# Theta states of a ring of wells: the three-well splitting is not the bandwidth

The charge dispersion of a transmon is the width of a band of theta states. The attempt in Section 2 sets this width equal to the level splitting of a three-well ring, and it is **wrong**: its answer is three quarters of the correct one. At each **Predict**, settle on an answer before reading on.

## 1. The model

A transmon is a Josephson junction shunted by a capacitor. We describe it by

$$H=4E_C\left(-i\partial_\varphi-n_g\right)^2-E_J\cos\varphi ,$$

acting on wave functions of period $2\pi$ in the phase $\varphi$. Here $E_C=e^2/2C$ is the charging energy of the total capacitance $C$, $E_J$ is the Josephson energy, and $n_g$ is the offset charge in units of $2e$. The **charge dispersion** $W$ is the range that the ground-state energy covers as $n_g$ varies. We take an assumed $E_C/h$ = 250 MHz and let $E_J/E_C$ run from 20 to 50. All numbers below belong to this model.

Allowing wave functions of period $2\pi N$ turns the same potential into a ring of $N$ wells:

$$H_N=4E_C\left(-i\partial_\varphi-\frac{\delta}{2\pi}\right)^2-E_J\cos\varphi . \tag{1}$$

The constant $\delta$ is the phase that a vector potential supplies between neighbouring wells. For a particle of charge $q>0$ on a ring enclosing a flux $\Phi$, the Aharonov–Bohm phase of a full circuit is $2\pi\Phi/\Phi_0$, with $\Phi_0=h/q$. Sharing it among $N$ equal steps gives

$$\delta=\frac{2\pi}{N}\frac{\Phi}{\Phi_0}. \tag{2}$$

The transmon is the case $N=1$, with $n_g$ in the role of $\Phi/\Phi_0$.

The translation by one well, $(T\psi)(\varphi)=\psi(\varphi-2\pi)$, commutes with $H_N$ and obeys $T^N=1$. The eigenfunctions can therefore be chosen with $\psi(\varphi+2\pi)=e^{i\theta}\psi(\varphi)$, where $\theta=\theta_k=2\pi k/N$ and $k$ is an integer modulo $N$. In the plane waves $\exp[i(m+\theta/2\pi)\varphi]$, with integer $m$, the Hamiltonian becomes a matrix $M(\kappa)$ whose nonzero entries are

$$M_{mm}=4E_C\left(m+\frac{\kappa}{2\pi}\right)^2,\qquad M_{m,m\pm1}=-\frac{E_J}{2},\qquad \kappa=\theta-\delta . \tag{3}$$

Its lowest eigenvalue $\mathcal E(\kappa)$ defines the lowest band. Relabelling $m\to-m$ and $m\to m+1$ shows that $\mathcal E$ is even and has period $2\pi$. Numerical values come from diagonalising (3) with $|m|\le 12$.

The transmon has $\theta=0$ and $\kappa=-2\pi n_g$, so its offset charge sweeps the whole band. As a premise, to be tested in Section 6, we keep the constant and the first harmonic of the Fourier series of the band:

$$\mathcal E(\kappa)=E_0-2t\cos\kappa,\qquad t>0,\qquad W=4t . \tag{4}$$

## 2. The wrong attempt

**This attempt contains one false line, and its result is wrong.** It seeks $W$ at $E_J/E_C$ = 20 from a three-well ring without flux.

**Line 1.** The ring has the same wells and barriers as the transmon, so its three lowest levels lie on the same band and share the same $t$.

**Line 2.** These levels are a singlet with $k=0$, labelled A, and a doublet with $k=\pm1$, labelled E. Diagonalisation gives their splitting $\Delta_3$ as $\Delta_3/h$ = 80.1 kHz.

**Line 3.** A is the lowest of the three levels and E is the highest, so they mark the bottom and the top of the band: $\Delta_3=4t$.

**Line 4.** Hence $t/h$ = 20.0 kHz, and the charge dispersion is $W/h$ = 80.1 kHz. **(Wrong.)**

> **Predict.** Suppose that E is the top of the band. If a flux now threads the ring, how far above the flux-free A level can any of the three levels rise?

## 3. The symptom

No level could rise more than $\Delta_3$ above it. A flux changes the argument $\kappa$ and leaves the function $\mathcal E$ as it is, so it moves levels along the band and cannot carry one past the top.

To test this, put $N=3$ in (2) and diagonalise (3) at $\kappa=2\pi k/3-\delta$. The table gives the height of each level above the flux-free A level, in units of $\Delta_3$, at $E_J/E_C$ = 20.

| $\Phi/\Phi_0$ | $k=0$ | $k=+1$ | $k=-1$ |
|---|---|---|---|
| 0 | 0 | 1 | 1 |
| 1/4 | 0.089 | 0.667 | 1.244 |
| 1/2 | 0.333 | 0.333 | 1.333 |

The doublet splits, and its $k=-1$ member climbs **above the supposed top of the band**. At half a flux quantum this level has $\kappa=-\pi$, so it is also the ground level of the transmon at $n_g=1/2$. It lies 107 kHz, in frequency units, above the ground level at $n_g=0$. Line 4 claimed that the entire range was 80.1 kHz. Two values of a function cannot differ by more than its range, so the attempt contradicts its own Hamiltonian.

> **Predict.** Which line is false? Mark the three values of $\theta_k$ on a circle and compare them with the positions of the extremes of $-\cos\theta$.

## 4. The faulty line

Line 3 is false. It confuses the highest level that this ring possesses with the highest point of the band.

By the Floquet theory of a one-dimensional periodic potential, the lowest band rises monotonically from $\kappa=0$ to $\kappa=\pi$. The flux-free three-well ring samples it at $0$ and $\pm2\pi/3$. The A level is indeed the bottom. The top would require $2\pi k/3=\pi$, or $k=3/2$, which is not an integer.

In transmon terms, A is the ground level at $n_g=0$ and E is the ground level at $n_g=\mp1/3$. The attempt stopped the sweep of the offset charge at $1/3$, while the maximum lies at $1/2$. Lines 1 and 2 stand, and what remains is to find the correct multiple of $t$ in Line 3.

## 5. The mended derivation

### The theta states

Take one state $|j\rangle$ in each well, with $j=0,\dots,N-1$ counted modulo $N$. Let these states be orthonormal, with $T|j\rangle=|j+1\rangle$, and form

$$|\theta\rangle=\frac1{\sqrt N}\sum_{j=0}^{N-1}e^{ij\theta}|j\rangle,\qquad \theta=\frac{2\pi k}{N}. \tag{5}$$

> **Predict.** Is the eigenvalue of $T$ on this state $e^{i\theta}$ or $e^{-i\theta}$?

Shift the summation index by one. The term that passes round the end of the ring fits because $e^{iN\theta}=1$, and so

$$T|\theta\rangle=\frac1{\sqrt N}\sum_j e^{i(j-1)\theta}|j\rangle=e^{-i\theta}|\theta\rangle .$$

This agrees with $\psi(\varphi-2\pi)=e^{-i\theta}\psi(\varphi)$ in Section 1.

For any operator $O$ that commutes with $T$, taking a matrix element of $TO-OT=0$ gives

$$\left(e^{-i\theta'}-e^{-i\theta}\right)\langle\theta'|O|\theta\rangle=0 .$$

Such an operator cannot connect different theta states. If the observables are restricted to those that commute with $T$, then $\theta$ labels superselection sectors. The A and E levels lie in different sectors, which is why they correspond to the transmon at different offset charges.

### The energies

Give each well the energy $E_0$, and assume hopping between nearest neighbours with amplitude $-t$. A forward hop carries the phase $e^{i\delta}$ and a backward hop its conjugate:

$$H_{\rm hop}=E_0-t\left(e^{i\delta}T+e^{-i\delta}T^\dagger\right). \tag{6}$$

For $N=2$ the two terms describe the two barriers joining the wells. For $N=1$ they describe the two ways of going round the ring and returning to the same well.

> **Predict.** Apply (6) to $|\theta\rangle$. By how much does one flux quantum shift the argument of the energy?

Replacing $T$ by $e^{-i\theta}$ and $T^\dagger$ by $e^{i\theta}$ gives

$$E_k=E_0-2t\cos(\theta_k-\delta)=E_0-2t\cos\!\left[\frac{2\pi}{N}\left(k-\frac{\Phi}{\Phi_0}\right)\right]. \tag{7}$$

This is the band (4), sampled at $N$ points. One flux quantum shifts the argument by $2\pi/N$, which takes level $k$ to the former position of level $k-1$ and restores the spectrum.

### Three wells

> **Predict.** At zero flux, do A and E lie at equal distances from $E_0$?

They do not. Since $\cos0=1$ and $\cos(2\pi/3)=-1/2$,

$$E_{\rm A}=E_0-2t,\qquad E_{\rm E}=E_0+t,\qquad \boxed{\Delta_3=3t}. \tag{8}$$

The trace provides a check. For three wells the hopping terms have no diagonal entries, so the levels must add up to $3E_0$. The levels (8) do so. Line 3 would place the doublet at $E_0+2t$ and give the sum $3E_0+2t$.

Equation (7) also explains the symptom. With flux, the doublet becomes

$$E_{\pm1}=E_0+t\cos\delta\mp\sqrt3\,t\sin\delta .$$

It splits at first order in $\delta$, whereas the slope at the top of the cosine band is zero. At half a flux quantum $\delta=\pi/3$, and the upper member reaches $E_0+2t$. Its height above the flux-free A level is then $4t=\tfrac43\Delta_3$, the last entry of the table in Section 3.

Equation (7) places the three levels on one cosine band, and the figure tests this with the diagonalised levels at $E_J/E_C$ = 20, plotted as heights above the flux-free A level in units of $\Delta_3$. Both without flux and at half a flux quantum they fall on the band with $t=\Delta_3/3$, whereas the band of the wrong attempt, with $t=\Delta_3/4$, passes only through A. The flux-free doublet sits at $\kappa=\pm2\pi/3$, three quarters of the way up, and half a flux quantum carries one of its members to the true top at $\kappa=-\pi$.

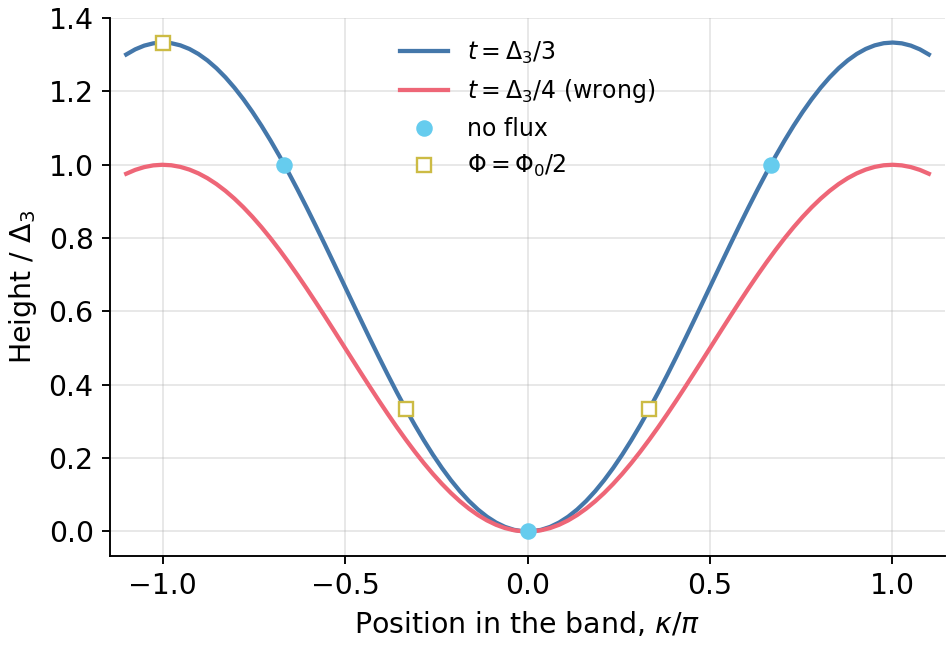

### The transmon

Setting $N=1$ and $\Phi/\Phi_0=n_g$ in (7) gives the ground-state energy $E_0-2t\cos(2\pi n_g)$. It runs from $E_0-2t$ at $n_g=0$ to $E_0+2t$ at $n_g=1/2$. Under the premise of nearest-neighbour hopping, the mended result is

$$\boxed{t=\frac{\Delta_3}{3},\qquad W=4t=\frac43\,\Delta_3}. \tag{9}$$

At $E_J/E_C$ = 20 this gives $t/h$ = 26.7 kHz and $W/h$ = 107 kHz.

## 6. The size of the error

> **Predict.** As $E_J/E_C$ increases, the barriers grow. Does the relative error of the wrong attempt shrink?

By (9) it does not. The attempt reports $3t$ in place of $4t$, so it falls short by $t$, a quarter of the correct value, whatever $t$ may be.

The table compares the wrong and mended answers with the direct value $W=\mathcal E(\pi)-\mathcal E(0)$. The direct value comes from (3) and makes no use of the single-cosine premise.

| $E_J/E_C$ | Wrong, $\Delta_3/h$ (kHz) | Mended, $4\Delta_3/3h$ (kHz) | Direct, $W/h$ (kHz) | Wrong ÷ direct |
|---|---|---|---|---|
| 20 | 80.15 | 106.9 | 106.9 | 0.7500 |
| 30 | 6.424 | 8.566 | 8.566 | 0.7500 |
| 40 | 0.7319 | 0.9759 | 0.9759 | 0.7500 |
| 50 | 0.1054 | 0.1405 | 0.1405 | 0.7500 |

In every row the mended and direct values agree to better than one part in a thousand. The missing quarter therefore comes from Line 3 and cannot be blamed on premise (4).

The shortfall in frequency is 26.7 kHz in the first row and 35.1 Hz in the last. Between these rows the direct dispersion falls by a factor of 761, and the wrong one by a factor of 761. A constant factor cancels from such a ratio, so checking the trend with $E_J/E_C$ would leave the slip undetected.

## 7. Two further predictions

> **Predict.** For which $N$ would Line 3 have been right?

For even $N$, the value $k=N/2$ gives $\theta=\pi$, and the flux-free levels span the full $4t$. For odd $N$, the nearest allowed angles are $\pm(\pi-\pi/N)$, so the span is

$$\Delta_N=2t\left(1+\cos\frac{\pi}{N}\right)=4t\cos^2\frac{\pi}{2N}.$$

The missing fraction of the bandwidth is $\sin^2(\pi/2N)$. It equals $1/4$ for three wells and 9.55 percent for five. Line 3 would have been right for a ring of two or four wells, and it fails for every finite odd $N$.

> **Predict.** Does the slip cancel in the transition frequency between the two lowest transmon levels?

Let $\mathcal E_1(\kappa)$ be the second eigenvalue of (3), and put $f_{01}=(\mathcal E_1-\mathcal E)/h$. If both bands are single cosines, then $f_{01}=a+b\cos\kappa$ with constants $a$ and $b$. The full swing is $f_{01}(0)-f_{01}(\pi)=2b$, while the three-well ring supplies $f_{01}(0)-f_{01}(2\pi/3)=3b/2$. The factor $3/4$ survives the subtraction.

At $E_J/E_C$ = 20, diagonalisation gives 3.27 MHz from the three-well ring against a full swing of 4.35 MHz. At $E_J/E_C$ = 50 it gives 7.43 kHz against 9.91 kHz. In both cases, multiplying the three-well value by $4/3$ recovers the full swing to within one percent.